# Level correlations across the Thouless energy in a thin metal wire

## Premises and conventions

I want the correlation of two energy levels in a diffusive metal, and from it the variance of the number of levels in an energy window. I work with these premises.

1. Non-interacting electrons of one spin direction, mass $m$, wave number $k$ and speed $v=\hbar k/m$. They move in a closed rectangular box of volume $V$ with specular walls. The disorder does not flip the spin.
2. A Gaussian potential with $\langle U(\mathbf r)U(\mathbf r')\rangle=w\,\delta(\mathbf r-\mathbf r')$. In the Born approximation $w=\hbar/(2\pi\nu\tau)$, with $\nu=mk/(2\pi^2\hbar^2)$ the density of states per volume and energy, and $\ell=v\tau$. I take $k\ell\gg1$.
3. Of the impurity pairings between two closed electron loops I keep the rings defined below. This is the leading order in $1/(k\ell)$ and in $\Delta/|\gamma_q-i\omega|$, where $\Delta=1/(\nu V)$ is the mean level spacing and $\gamma_q$ is the mode energy found below.
4. Diffusive energies: $\omega$ and $\gamma_q$ are small against $\hbar/\tau$.

Here $\omega=E_1-E_2$ is an energy. The index $\beta=1$ means time-reversal symmetry. The index $\beta=2$ means that a magnetic field has removed it for all energies considered. I define $R_2(\omega)=\Delta^2\langle\rho(E_1)\rho(E_2)\rangle$ for $\omega\neq0$, with $\rho$ the total density of levels.

## Step 1: two loops joined by impurity lines

Since $\mathrm{Tr}\,G(E)=\partial_E\,\mathrm{Tr}\ln(E-H)$, I first calculate

$$C(\omega)=\langle \mathrm{Tr}\ln(E_1^+-H)\;\mathrm{Tr}\ln(E_2^--H)\rangle_c .$$

Pairings within one loop dress the Green function to its mean $G$. What remains of each logarithm is $-\sum_n \frac1n\mathrm{Tr}(GU)^n$. A ring joins the $n$ vertices of one loop to the $n$ vertices of the other, in reversed cyclic order. There are $n$ cyclic shifts, so the weight is $n\cdot\frac1n\cdot\frac1n=\frac1n$, and

$$C=\sum_{n\ge1}\frac1n\mathrm{Tr}\,\Pi^n=-\mathrm{Tr}\ln(1-\Pi),\qquad \Pi(\mathbf r,\mathbf r')=w\,G^R_{E_1}(\mathbf r,\mathbf r')\,G^A_{E_2}(\mathbf r',\mathbf r).$$

Reversed order pairs each amplitude with its complex conjugate at $\omega=0$, so a magnetic phase cancels. For $\beta=1$, $G(\mathbf r,\mathbf r')=G(\mathbf r',\mathbf r)$, and the equal cyclic order gives the same sum again. The two orders coincide for $n=1,2$, but those terms are regular: their second derivative is of order $(\tau/\hbar)^2$ per mode, small against the $|\gamma_q-i\omega|^{-2}$ found below. For $\beta=2$ the equal order drops out by premise. Both cases together carry the factor $2/\beta$.

## Step 2: the kernel becomes diffusive

The mean Green function in the bulk is

$$G^R(r)=-\frac{m}{2\pi\hbar^2 r}\,e^{ikr-r/2\ell}.$$

The energy difference changes the wave number by $\omega/(\hbar v)$. The prefactor is

$$w\left(\frac{m}{2\pi\hbar^2}\right)^2=\frac{m}{4\pi\hbar k\tau}=\frac1{4\pi\ell},$$

so the Fourier transform over the angles and over $r$ gives

$$\Pi(q,\omega)=\int_0^\infty\frac{dr}{\ell}\,e^{-r/\ell+i\omega r/\hbar v}\,\frac{\sin qr}{qr}
=\frac1{q\ell}\arctan\frac{q\ell}{1-i\omega\tau/\hbar}.$$

For small $q\ell$ and $\omega\tau/\hbar$ I expand to first order in $\omega$ and second order in $q$:

$$1-\Pi=\frac{\tau}{\hbar}\,(\gamma_q-i\omega),\qquad \gamma_q=\hbar Dq^2,\qquad D=\frac{v\ell}{3}.$$

At the specular walls I add the intensities of the image paths and drop their interference, which oscillates on the scale $1/k$. The eigenfunctions of the kernel are then products of cosines with zero normal slope at the walls. Their eigenvalue is the bulk $\Pi(q,\omega)$, with components $q_i=\pi n_i/L_i$, $n_i=0,1,2,\dots$

Two retarded functions would give the phase $e^{2ikr}$ in place of $e^{i\omega r/\hbar v}$. At $q=0$ the integral is then $1/(1-2ik\ell)$, which is small for $k\ell\gg1$. So $1-\Pi$ has no small denominator in that case, and I drop these terms.

## Step 3: the correlation function

With the constant $\tau/\hbar$ dropping out under differentiation,

$$\langle \mathrm{Tr}G^R(E_1)\,\mathrm{Tr}G^A(E_2)\rangle_c=-C''(\omega)=\frac2\beta\,\partial_\omega^2\sum_q\ln(\gamma_q-i\omega)=\frac2\beta\sum_q\frac1{(\gamma_q-i\omega)^2}.$$

The density is $\rho=\frac{i}{2\pi}\mathrm{Tr}(G^R-G^A)$. In the product of two densities the two mixed terms are complex conjugates, so $\langle\rho\rho\rangle_c=\frac1{2\pi^2}\mathrm{Re}\langle \mathrm{Tr}G^R\,\mathrm{Tr}G^A\rangle_c$. Hence

$$\boxed{R_2(\omega)-1=\frac{\Delta^2}{\beta\pi^2}\,\mathrm{Re}\sum_q\frac1{(\hbar Dq^2-i\omega)^2}},\qquad \omega\gg\Delta .$$

The mode $q=0$ contributes $-\Delta^2/(\beta\pi^2\omega^2)$. For $\beta=2$ I compare it with the Wigner–Dyson form $-\sin^2(\pi s)/(\pi s)^2$, $s=\omega/\Delta$. Its average over one oscillation at large $s$ is $-1/(2\pi^2s^2)$, the same term. The rings therefore give the smooth part.

## Step 4: number variance of one mode

For a window of width $E$, holding $n=E/\Delta$ levels on average, the variance is the double integral of $\langle\rho\rho\rangle_c$ over the window. A mode with $\gamma_q\gg\Delta$ keeps $|\gamma_q-i\omega|\gg\Delta$ down to $\omega=0$, so I may integrate its term over the whole window:

$$2\int_0^E(E-\omega)\,\mathrm{Re}\frac{d\omega}{(\gamma_q-i\omega)^2}=2\,\mathrm{Re}\left[\ln\frac{\gamma_q-iE}{\gamma_q}+\frac{iE}{\gamma_q}\right]=\ln\left(1+\frac{E^2}{\gamma_q^2}\right).$$

Each such mode adds $\frac1{\beta\pi^2}\ln(1+E^2/\gamma_q^2)$, which is positive.

The mode $q=0$ needs separate care near $\omega=0$. There I add the premise that this mode alone has Wigner–Dyson statistics. From $d^2\Sigma_0^2/dn^2=2(R_2-1)$ its smooth part integrates to

$$\Sigma_0^2=\frac2{\beta\pi^2}(\ln n+b_\beta),\qquad n\gg1 .$$

There is no linear term, because the Wigner–Dyson correlations, self-correlation included, integrate to zero. For $\beta=2$ I get the constant as follows. Since $\int_0^\infty(\sin\pi s/\pi s)^2ds=\frac12$,

$$\Sigma_0^2=2n\int_n^\infty\frac{\sin^2\pi s}{\pi^2s^2}ds+2\int_0^n\frac{\sin^2\pi s}{\pi^2 s}ds .$$

At large $n$ the first term tends to $1/\pi^2$. The second is $\frac1{\pi^2}\int_0^{2\pi n}\frac{1-\cos u}{u}du$, which tends to $\frac1{\pi^2}(\ln2\pi n+\gamma_E)$, with $\gamma_E$ Euler's constant. So $b_2=\ln 2\pi+\gamma_E+1$.

## Step 5: summing the modes of a wire

Let the wire have length $L$ and a square cross-section of side $W\ll L$. I define $E_{\rm Th}=\hbar D/L^2$, without a factor $\pi^2$, and take $E_{\rm Th}\gg\Delta$. For $E\ll\pi^2\hbar D/W^2$ I keep the longitudinal modes, $\gamma_j=\pi^2j^2E_{\rm Th}$. With $x=E/E_{\rm Th}$ the sum over $j\ge1$ is the logarithm of

$$\prod_{j\ge1}\left(1+\frac{x^2}{\pi^4j^4}\right)=\left|\frac{\sin z}{z}\right|^2,\qquad z=\sqrt{\frac x2}\,(1+i).$$

This is Euler's product for the sine, taken once at $z^2=ix$ and once at the conjugate value. With $|\sin(a+ib)|^2=\frac12(\cosh2b-\cos2a)$ I obtain

$$\boxed{\Sigma^2(E)=\frac2{\beta\pi^2}(\ln n+b_\beta)+\frac1{\beta\pi^2}\ln\frac{\cosh\sqrt{2x}-\cos\sqrt{2x}}{2x}}.$$

**Below the Thouless energy.** Because $\ln(1+a)\le a$ and $\sum_j j^{-4}=\pi^4/90$, the second term is at most $x^2/(90\beta\pi^2)$. For $\Delta\ll E\ll E_{\rm Th}$ the growth is $\frac2{\beta\pi^2}\ln n$.

**Above it.** For $x\gg1$ the hyperbolic cosine dominates, and the second term becomes

$$\frac1{\beta\pi^2}\left(\sqrt{2x}-\ln4x\right).$$

Its leading part grows as $(E/E_{\rm Th})^{1/2}/\beta$ and outgrows the logarithms as $x\to\infty$.

**Other dimensions.** For a $d$-dimensional cube of side $L$ and $x\gg1$ I replace the mode sum by an integral. Rescaling $qL=\sqrt x\,u$ gives

$$\Sigma^2\simeq\frac{c_d}{\beta\pi^2}\left(\frac E{E_{\rm Th}}\right)^{d/2},\qquad c_d=\int\frac{d^du}{(2\pi)^d}\ln(1+u^{-4}).$$

Integration by parts turns the radial integral into $\frac4d\int_0^\infty\frac{u^{d-1}du}{1+u^4}$. Hence $c_1=\sqrt2$, $c_2=\frac14$, $c_3=\frac{\sqrt2}{6\pi}$. The value $c_1$ agrees with the wire.

## Numerical illustration

I take a model metal wire of length 1000 nm with $\beta=2$. I assume a side $W$ of 30 nm, a mean free path of 10 nm, a speed of 1000 km/s and the free-electron mass. The results belong to this model. I count one spin direction.

The chain of formulas gives:

- $k\ell$ = 86.4
- $D$ = 33.3 cm²/s
- $\Delta$ = 1.93 × 10⁻⁴ meV
- $E_{\rm Th}$ = 0.00219 meV, which is 11.3 times $\Delta$
- the lowest transverse mode, $\pi^2\hbar D/W^2$ = 24.1 meV
- $\hbar/\tau$ = 65.8 meV

I choose one window on each side of $E_{\rm Th}$. Both are more than ten times smaller than the last two energies.

| Quantity | Narrow window | Wide window |
|---|---|---|
| $E$ (meV) | 0.001 | 2 |
| $x=E/E_{\rm Th}$ | 0.456 | 912 |
| mean number $n$ | 5.17 | 1.03 × 10⁴ |
| $q=0$ part of $\Sigma^2$ | 0.512 | 1.28 |
| part of the modes $q\ne0$ | 1.17 × 10⁻⁴ | 1.75 |
| total $\Sigma^2$ | 0.513 | 3.03 |

In the narrow window the modes with $q\neq0$ supply less than a thousandth of the variance. In the wide window they supply more than half, and the number of levels fluctuates with a standard deviation of 1.74 around its mean of 1.03 × 10⁴.

$E$, the window width, runs from 0.001 meV to 2 meV on a logarithmic axis, and the curves show $\Sigma^2$ and its two parts for $\beta=2$, with $L$ = 1000 nm, $W$ = 30 nm, $\ell$ = 10 nm and $v$ = 1000 km/s held fixed. Below $E_{\rm Th}$ the total follows the logarithmic growth of the $q=0$ part. Well above $E_{\rm Th}$ the modes with $q\neq0$ rise steeply and overtake the $q=0$ part before the right edge.

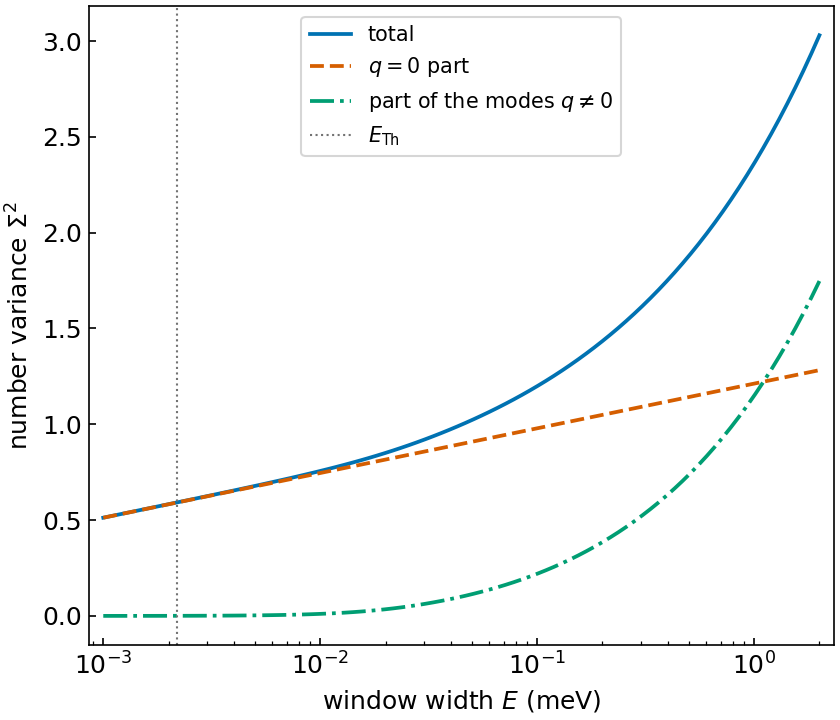

